The Fujiwara–Algoet tetrahedron of unital qubit channels

1. Conventions and statement

A state of a spin 1/2 is a density matrix ρ = (1 + r·σ)/2, where the Bloch vector r is real and |r| ≤ 1. The Pauli matrices σ₁, σ₂, σ₃ are written in the basis |0⟩, |1⟩ of eigenvectors of σ₃ with eigenvalues +1 and −1, so that σ₁ and σ₃ are real and σ₂ is imaginary. We put σ₀ = 1. The index j runs from 1 to 3 and Greek indexes run from 0 to 3. The four matrices σ_μ are a basis of the complex 2 × 2 matrices, with Tr(σ_μ σ_ν) = 2δ_μν.

We study the linear map Φ defined by

Φ(1) = 1,   Φ(σ_j) = λ_j σ_j,   (1)

with three real numbers collected in the vector Λ = (λ₁, λ₂, λ₃). It preserves the trace and Hermiticity, and it is unital, which means that it leaves the unit matrix fixed. On Bloch vectors it acts as r_j → λ_j r_j.

Three properties of Φ have to be distinguished. It is positive if it takes positive semidefinite matrices ("positive matrices" for short) into positive matrices. This means that it maps the Bloch ball into itself, which is the case in the cube |λ_j| ≤ 1. It is completely positive if Φ ⊗ id is positive when the identity map id acts on a reference system of any finite dimension d. A completely positive map that preserves the trace is called a channel. Finally, Φ is entanglement breaking if, for every d, the map Φ ⊗ id takes each state of spin and reference into a separable state, that is, a convex mixture of product states. Separable states are positive, so an entanglement-breaking map is completely positive.

The diagonal form (1) covers all unital qubit channels. Such a channel acts as r → Lr with a real 3 × 3 matrix L. The singular value decomposition gives L = O₁DO₂ with D diagonal and O₁, O₂ orthogonal. If one of the orthogonal factors has determinant −1, we reverse the sign of that factor and of D, so that both factors become proper rotations. A proper rotation of the Bloch ball is conjugation by a unitary matrix on the spin. Such conjugations, before or after Φ, change neither complete positivity nor the breaking of entanglement. The λ_j are the diagonal entries of D, signs included.

Theorem. The map (1) is completely positive if and only if

|λ₁ + λ₂| ≤ 1 + λ₃   and   |λ₁ − λ₂| ≤ 1 − λ₃.   (2)

It is entanglement breaking if and only if

|λ₁| + |λ₂| + |λ₃| ≤ 1.   (3)

To see the geometry of these conditions, introduce the four vectors

v₀ = (1, 1, 1),   v₁ = (1, −1, −1),   v₂ = (−1, 1, −1),   v₃ = (−1, −1, 1),

which sum to zero and obey v_μ·v_ν = 4δ_μν − 1. Define p_μ = (1 + v_μ·Λ)/4, or in full

p₀ = (1 + λ₁ + λ₂ + λ₃)/4,
p₁ = (1 + λ₁ − λ₂ − λ₃)/4,
p₂ = (1 − λ₁ + λ₂ − λ₃)/4,
p₃ = (1 − λ₁ − λ₂ + λ₃)/4.   (4)

Adding these with the appropriate signs gives

Σ_μ p_μ = 1,   Σ_μ p_μ v_μ = Λ.   (5)

The first inequality in (2) says that p₀ ≥ 0 and p₃ ≥ 0, and the second says that p₁ ≥ 0 and p₂ ≥ 0. By (5), the p_μ are the barycentric coordinates of Λ with respect to the points v_μ. Condition (2) therefore describes the regular tetrahedron with these vertices, the Fujiwara–Algoet tetrahedron.

The eight vectors ±v_μ contain every pattern of three signs, so the largest of the eight numbers ±v_μ·Λ is Σ_j |λ_j|. Condition (3) is therefore equivalent to

0 ≤ p_μ ≤ 1/2   for all μ.   (6)

It describes an octahedron whose six vertices are the midpoints of the edges of the tetrahedron. Up to this point the p_μ are abbreviations. Each derivation will give them a meaning from which their sign follows.

2. First derivation: the spectrum of one entangled output

The method is to let Φ act on one half of a maximally entangled pair, to show that the resulting matrix decides the question for all inputs, and to diagonalise it.

The probe. Take a reference of dimension 2, write the spin as the first factor, and let

|Ω⟩ = (|00⟩ + |11⟩)/√2.

The projector on this vector is P = (1/2) Σ_ab |a⟩⟨b| ⊗ |a⟩⟨b|, with a and b equal to 0 or 1. Insert

|0⟩⟨0| = (1 + σ₃)/2,   |1⟩⟨1| = (1 − σ₃)/2,
|0⟩⟨1| = (σ₁ + iσ₂)/2,   |1⟩⟨0| = (σ₁ − iσ₂)/2.

The terms that contain two different σ_μ cancel in pairs, and there remains

P = (1 ⊗ 1 + σ₁ ⊗ σ₁ − σ₂ ⊗ σ₂ + σ₃ ⊗ σ₃)/4.

Applying (1) to the first factor gives the Choi matrix, normalised here to unit trace:

C = (Φ ⊗ id)(P) = (1 ⊗ 1 + λ₁ σ₁ ⊗ σ₁ − λ₂ σ₂ ⊗ σ₂ + λ₃ σ₃ ⊗ σ₃)/4.   (7)

Reduction to the probe. If Φ is completely positive, then C is positive, because P is a state. For the converse, take a reference of any dimension d. Every vector of the joint system can be written

|ψ⟩ = |0⟩ ⊗ |χ₀⟩ + |1⟩ ⊗ |χ₁⟩,

with two reference vectors that need be neither normalised nor orthogonal. Define the d × 2 matrix A by A|a⟩ = √2 |χ_a⟩. Then |ψ⟩ = (1 ⊗ A)|Ω⟩. The map Φ acts on the first factor and multiplication by A and A† acts on the second, so the two operations commute:

(Φ ⊗ id)(|ψ⟩⟨ψ|) = (1 ⊗ A) C (1 ⊗ A†).   (8)

The expectation value of the right side in a vector |ξ⟩ is the expectation value of C in the vector (1 ⊗ A†)|ξ⟩. It is nonnegative if C is positive. A mixed input is a convex mixture of pure inputs, and by linearity its output is then positive too. Hence Φ is completely positive if and only if C is positive.

Diagonalisation. Order the basis as |00⟩, |01⟩, |10⟩, |11⟩. The matrix σ₃ ⊗ σ₃ is diagonal with entries 1, −1, −1, 1. The matrices σ₁ ⊗ σ₁ and σ₂ ⊗ σ₂ are antidiagonal, with entries 1, 1, 1, 1 and −1, 1, 1, −1 respectively. Thus 4C is the matrix

[ 1 + λ₃      0          0          λ₁ + λ₂ ]
[ 0           1 − λ₃     λ₁ − λ₂    0       ]
[ 0           λ₁ − λ₂    1 − λ₃     0       ]
[ λ₁ + λ₂     0          0          1 + λ₃  ]

It splits into one block on |00⟩, |11⟩ and another on |01⟩, |10⟩. Each block is symmetric with equal diagonal entries. Its eigenvectors are the sum and the difference of its two basis vectors, and its eigenvalues are the diagonal entry plus or minus the off-diagonal one. The eigenvectors of C are therefore the four Bell vectors, with these eigenvalues:

(|00⟩ + |11⟩)/√2:   [1 + λ₃ + (λ₁ + λ₂)]/4 = p₀,
(|00⟩ − |11⟩)/√2:   [1 + λ₃ − (λ₁ + λ₂)]/4 = p₃,
(|01⟩ + |10⟩)/√2:   [1 − λ₃ + (λ₁ − λ₂)]/4 = p₁,
(|01⟩ − |10⟩)/√2:   [1 − λ₃ − (λ₁ − λ₂)]/4 = p₂.

The first block is positive if and only if |λ₁ + λ₂| ≤ 1 + λ₃, and the second if and only if |λ₁ − λ₂| ≤ 1 − λ₃. This proves (2).

In this derivation p_μ is the probability of an outcome when the output pair is measured in the Bell basis. Transposition of the spin matrix, for which Λ = (1, −1, 1), lies in the cube and is positive. It has p₂ = −1/2, so it would assign a negative probability to the singlet, and it is not a channel.

Breaking of entanglement: necessity. If Φ is entanglement breaking, C is separable. Transposing the second factor of a product state gives another product state, because transposition preserves eigenvalues. The partial transpose of a separable state is therefore positive. Transposition reverses σ₂ and leaves the other σ_μ unchanged, so the partial transpose of (7) is (7) with λ₂ replaced by −λ₂. This replacement in (4) turns p₀, p₁, p₂, p₃ into

1/2 − p₂,   1/2 − p₃,   1/2 − p₀,   1/2 − p₁.

Positivity of C and of its partial transpose together give (6), and hence (3).

Breaking of entanglement: sufficiency. Let Π_j(s) = (1 + sσ_j)/2 be the projector on the eigenvector of σ_j with eigenvalue s = ±1. The state

S_j(s) = [Π_j(+1) ⊗ Π_j(s) + Π_j(−1) ⊗ Π_j(−s)]/2 = (1 ⊗ 1 + s σ_j ⊗ σ_j)/4

is separable by construction. Choose s₁ = sgn λ₁, s₂ = −sgn λ₂ and s₃ = sgn λ₃, taking either sign where λ_j vanishes. Comparison with (7) shows that

C = Σ_j |λ_j| S_j(s_j) + (1 − Σ_j |λ_j|) (1 ⊗ 1)/4.   (9)

Under (3) the weights are nonnegative and sum to one, so C is separable. In (8), each product X ⊗ Y of positive matrices in C becomes X ⊗ AYA†, again a product of positive matrices. The output of every pure state is thus separable, and so is the output of every mixture. This proves (3).

3. Second derivation: amplitudes left in an environment

The method is to represent the map by an interaction with an environment and to compute the λ_j from that interaction. No matrix is diagonalised, and nothing from Section 2 is used.

We use Stinespring's dilation theorem in its finite-dimensional form. A linear, trace-preserving map on the matrices of the spin is completely positive if and only if there are a finite-dimensional environment and a linear map V from the spin space into the joint space such that

Φ(X) = Tr_env(V X V†),   V†V = 1.   (10)

Here Tr_env is the partial trace over the environment. The isometry V can be realised by preparing the environment in a fixed pure state and applying a unitary operator to spin and environment together. A mixed initial state of the environment is included by purifying it in a larger environment.

Expansion of the interaction. Each component of V along a basis vector of the environment is a 2 × 2 matrix and can be expanded in the σ_μ. Collecting the terms gives

V = Σ_μ σ_μ ⊗ |η_μ⟩.

The vector |η_μ⟩ is the amplitude left in the environment when σ_μ acts on the spin. These four vectors need be neither normalised nor orthogonal. Equation (10) becomes

Φ(X) = Σ_μν ⟨η_ν|η_μ⟩ σ_μ X σ_ν,   Σ_μν ⟨η_ν|η_μ⟩ σ_ν σ_μ = 1.   (11)

Write q_μ = ⟨η_μ|η_μ⟩ for the squared norms, which are nonnegative. Half the trace of the second equation in (11) gives

Σ_μ q_μ = 1.   (12)

Necessity. From (1), the contraction factors are

λ_j = (1/2) Tr[σ_j Φ(σ_j)].   (13)

Inserting (11),

λ_j = Σ_μν ⟨η_ν|η_μ⟩ (1/2) Tr(σ_j σ_μ σ_j σ_ν).

The matrix σ_j commutes with σ₀ and with itself, and it anticommutes with the other two Pauli matrices. The resulting signs are the components v_μj of the vectors v_μ:

σ_j σ_μ σ_j = v_μj σ_μ,   σ_μ σ_j σ_μ = v_μj σ_j,   (14)

with no sums implied. Half the trace of σ_j σ_μ σ_j σ_ν is therefore v_μj δ_μν. All overlaps between different environment vectors drop out, and

Λ = Σ_μ q_μ v_μ.   (15)

By (12) and (15), Λ is a convex combination of the four vertices. To obtain the inequalities, take the scalar product of (15) with v_ν and add (12):

1 + v_ν·Λ = Σ_μ q_μ (1 + v_ν·v_μ) = 4q_ν.

Comparison with (4) gives p_ν = q_ν. Each p_ν is the squared norm of a vector and cannot be negative, which is condition (2).

Sufficiency. Suppose that (2) holds, so that the square roots of the p_μ are real. Take an environment with four orthonormal vectors |μ⟩ and choose |η_μ⟩ = √p_μ |μ⟩. Then V†V = Σ_μ p_μ σ_μ² = 1, and (11) reduces to

Φ(X) = Σ_μ p_μ σ_μ X σ_μ.   (16)

This map fixes the unit matrix. By (14) and (5) it takes σ_j into Σ_μ p_μ v_μj σ_j = λ_j σ_j, so it is the map (1). With a reference attached, it is a convex mixture of conjugations by the unitary matrices σ_μ ⊗ 1, each of which preserves positivity. It is therefore completely positive, and (2) is proved a second time.

In this derivation p_μ is the probability with which the operation σ_μ is applied in (16). The vertex v₀ is the identity, and the vertex v_j is a rotation by π about axis j.

Breaking of entanglement: necessity. We use the theorem of Horodecki, Shor and Ruskai. A channel in finite dimensions is entanglement breaking if and only if it can be carried out by a measurement followed by a preparation that depends on the outcome:

Φ(X) = Σ_k Tr(M_k X) ρ_k.   (17)

The M_k are nonzero positive matrices that sum to 1, and the ρ_k are states. For a spin 1/2 we can write

M_k = w_k (1 + m_k·σ),   ρ_k = (1 + u_k·σ)/2,

with w_k > 0, |m_k| ≤ 1 and |u_k| ≤ 1. The trace of Σ_k M_k = 1 gives Σ_k w_k = 1. Since Tr(M_k σ_j) = 2w_k m_kj and Tr(σ_j ρ_k) = u_kj, equation (13) yields

λ_j = Σ_k w_k m_kj u_kj.

The triangle inequality, followed by the Cauchy–Schwarz inequality, now gives

Σ_j |λ_j| ≤ Σ_k w_k Σ_j |m_kj| |u_kj| ≤ Σ_k w_k |m_k| |u_k| ≤ 1,

which is (3).

Breaking of entanglement: sufficiency. Suppose that (3) holds, and carry out the following procedure. With probability |λ_j|, measure σ_j, obtain s = ±1, and prepare the eigenstate of σ_j with eigenvalue s sgn λ_j. With the remaining probability 1 − Σ_j |λ_j|, discard the spin and prepare the state 1/2, whose Bloch vector is zero. The mean of s in a measurement of σ_j is r_j. Component j of the mean output Bloch vector is therefore |λ_j| (sgn λ_j) r_j = λ_j r_j. The procedure realises (1) and has the form (17). On a joint state ρ of spin and reference it gives

Σ_k ρ_k ⊗ Tr_spin[(M_k ⊗ 1)ρ],

a sum of products of positive matrices, which is separable. This completes the second proof of (3).

4. The depolarising channel and a spin in a random nuclear field

For λ₁ = λ₂ = λ₃ = λ the map is called depolarising, and (4) becomes

p₀ = (1 + 3λ)/4,   p₁ = p₂ = p₃ = (1 − λ)/4.   (18)

The theorem then states that the map is a channel for −1/3 ≤ λ ≤ 1 and that it breaks entanglement for −1/3 ≤ λ ≤ 1/3. The inversion r → −r is positive but is not a channel, since it has p₀ = −1/2.

Consider an electron bound in a quantum dot of a model semiconductor, with no applied field. The nuclear spins are represented by a classical effective field B with three assumed properties. It is constant during each run, it is drawn independently of the initial state of the electron and of any reference, and its distribution is isotropic. With an isotropic g factor g > 0 and the Bohr magneton μ_B, the Hamiltonian is

H = g μ_B B·σ/2 = (ħω/2) n·σ,

where ω = g μ_B |B|/ħ and n is the unit vector along B. After a time t, with θ = ωt, the evolution operator of one run is

U = cos(θ/2) − i sin(θ/2) n·σ.   (19)

Conjugation by U rotates the Bloch vector about n through the angle θ:

r(t) = (n·r)n + cos θ [r − (n·r)n] + sin θ n × r.   (20)

Let E[ ] denote the average over runs. Isotropy makes n uniform on the sphere and independent of ω, so E[n] = 0 and E[(n·r)n] = r/3. The averaged map is depolarising, with

λ(t) = (1 + 2E[cos ωt])/3.   (21)

Both meanings of the p_μ reproduce this formula. In the first route, C is the average of (U ⊗ 1)P(U† ⊗ 1). Since ⟨Ω|U ⊗ 1|Ω⟩ = (Tr U)/2 = cos(θ/2), its eigenvalue on |Ω⟩ is p₀ = E[cos²(θ/2)], and λ = (4p₀ − 1)/3 gives (21). In the second route, the values of the field label orthogonal states of the environment, and q_μ is the mean squared modulus of the coefficient of σ_μ in (19). Thus q₀ = E[cos²(θ/2)] and q_j = E[sin²(θ/2)]/3, and (15) gives λ = q₀ − q₁, which is again (21).

Because a mean cosine lies between −1 and 1, equation (21) stays within −1/3 ≤ λ ≤ 1. A field of fixed magnitude and random direction sweeps out this whole interval, reaching −1/3 at ωt = π. For any isotropic distribution, the channel breaks entanglement if and only if E[cos ωt] ≤ 0.

If ω has a probability density, the Riemann–Lebesgue lemma gives E[cos ωt] → 0 as t → ∞, so λ → 1/3. What survives is the average of the first term in (20), the component of the spin along the field. The limiting point Λ = (1/3, 1/3, 1/3) lies inside the tetrahedron, at the centre of a face of the octahedron.

Now let the three components of B be independent Gaussian variables of zero mean and standard deviation B₀. Define Δ = g μ_B B₀/ħ and τ = Δt. The variable x = ω/Δ has the density √(2/π) x² exp(−x²/2) for x ≥ 0. Differentiate the Gaussian integral

√(2/π) ∫₀^∞ exp(−x²/2) cos(xτ) dx = exp(−τ²/2)

twice with respect to τ and reverse the sign. This gives E[cos ωt] = (1 − τ²) exp(−τ²/2), and so

λ = 1/3 + (2/3)(1 − τ²) exp(−τ²/2).   (22)

The mean cosine changes sign once, at τ = 1. The channel is therefore entanglement breaking for all t ≥ 1/Δ and at no earlier time. The derivative

dλ/dτ = (2/3) τ (τ² − 3) exp(−τ²/2)

shows that λ falls until τ = √3, where it has the positive minimum

λ_min = 1/3 − (4/3) exp(−3/2) = 0.0358.

It then rises towards 1/3 from below. One third of the initial polarisation remains at long times, although the averaged state of the spin and any reference is separable.

Equation (22) for the Gaussian field is plotted against τ, together with the eigenvalue 1/2 − p₀ = (1 − 3λ)/4 of the partially transposed Choi matrix. This eigenvalue turns positive at τ = 1, just where λ drops below 1/3 and the channel begins to break entanglement. After its minimum of 0.0358 at τ = √3, λ recovers but never crosses 1/3 again, so the entanglement does not return.

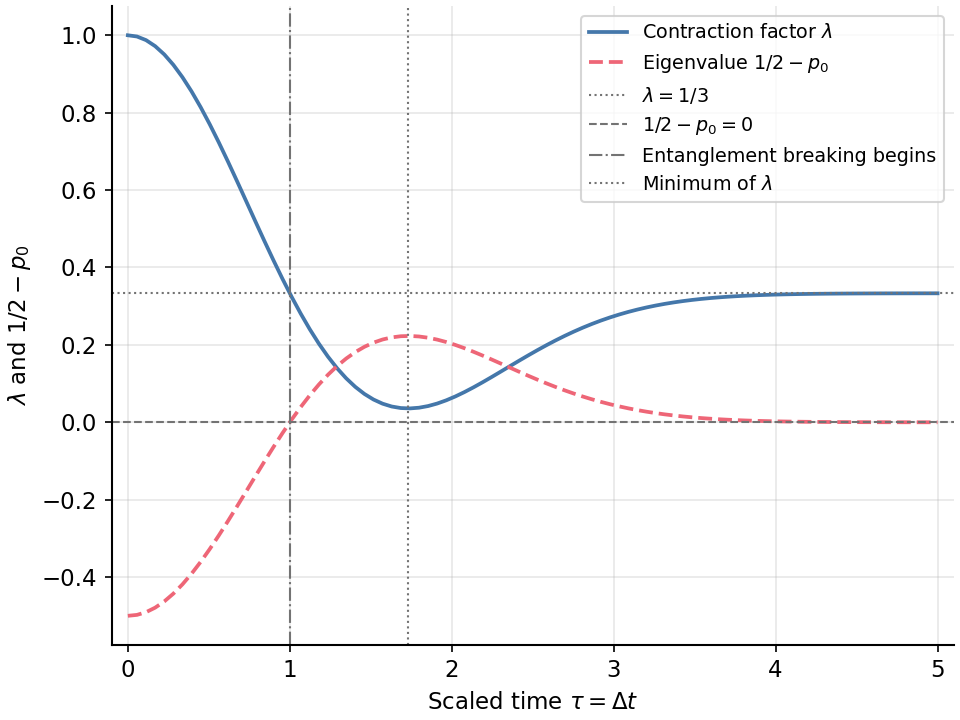

For numbers, take the assumed model parameters g = 2 and B₀ = 1 mT. They give Δ = 1.76 × 10⁸ s⁻¹. The model breaks entanglement from t = 5.69 ns onwards and has its smallest polarisation at t = 9.85 ns. Equations (18) and (22) give the following values. The last column is the eigenvalue of the partially transposed Choi matrix that is negative while the probe remains entangled.

τ      t (ns)     λ         p₀        p₁ = p₂ = p₃     1/2 − p₀
1/2    2.84       0.775     0.831     0.056            -0.331
1      5.69       1/3       1/2       1/6              0
√3     9.85       0.036     0.277     0.241            0.223
3      17.1       0.274     0.456     0.181            0.044
∞      ∞          1/3       1/2       1/6              0

5. What each route assumes

Both routes assume a two-level system and a single linear map, of the form (1) with real λ_j, that is defined on all input states. Both take the reference to be finite-dimensional and unaffected by the operation. The static, classical and isotropic field is a premise of (21), and the Gaussian distribution is a further premise of (22). Neither enters the theorem.

The first route assumes nothing about how Φ is produced. It works from the definitions of complete positivity and separability, with the spectral theorem for Hermitian matrices as its tool. Its essential ingredient is an entangled probe from which every joint vector can be reached by an operator on the reference, as in (8). A product probe would not serve, since its output is positive throughout the cube. The argument also proves that a reference of dimension 2 suffices to decide both properties. Positivity of the partial transpose is used as a necessary condition for separability, while sufficiency comes from the explicit decomposition (9). No general separability criterion is assumed.

The second route assumes two representation theorems, (10) and (17), and needs them for the necessity of (2) and (3). Its proofs of sufficiency are constructions that need neither theorem. They show that every unital qubit channel is a random mixture of unitary operations, and that every point of the octahedron can be realised by measurements along three orthogonal axes.

The necessity arguments of the second route use the λ_j through (13) and make no further use of (1). They therefore apply to the three numbers (13) of any qubit channel, unital or not. Sufficiency does need the form (1). For example, the shift r → r + c with c ≠ 0 has all three numbers (13) equal to 1, yet it carries the unit vector along c out of the Bloch ball.

Read physically, (10) assumes that the environment starts in a state independent of the state of the spin. The nuclear field shows what this premise does. Since (22) never vanishes, the averaged state at a time t₁ is carried into that at a later time t₂ by a unique linear map, which is depolarising with the factor λ(t₂)/λ(t₁). For t₂ > t₁ ≥ √3/Δ this factor exceeds 1, and from the minimum to t₂ → ∞ it reaches 1/(3λ_min) = 9.30. The intermediate map lies outside the tetrahedron. The first route detects this through the negative eigenvalues p₁ = p₂ = p₃ in (18). The second route identifies the premise that is missing: by (20), the spin at time t₁ is already correlated with the field that goes on to rotate it. The map from the initial time, when spin and field are independent, lies in the tetrahedron for every t.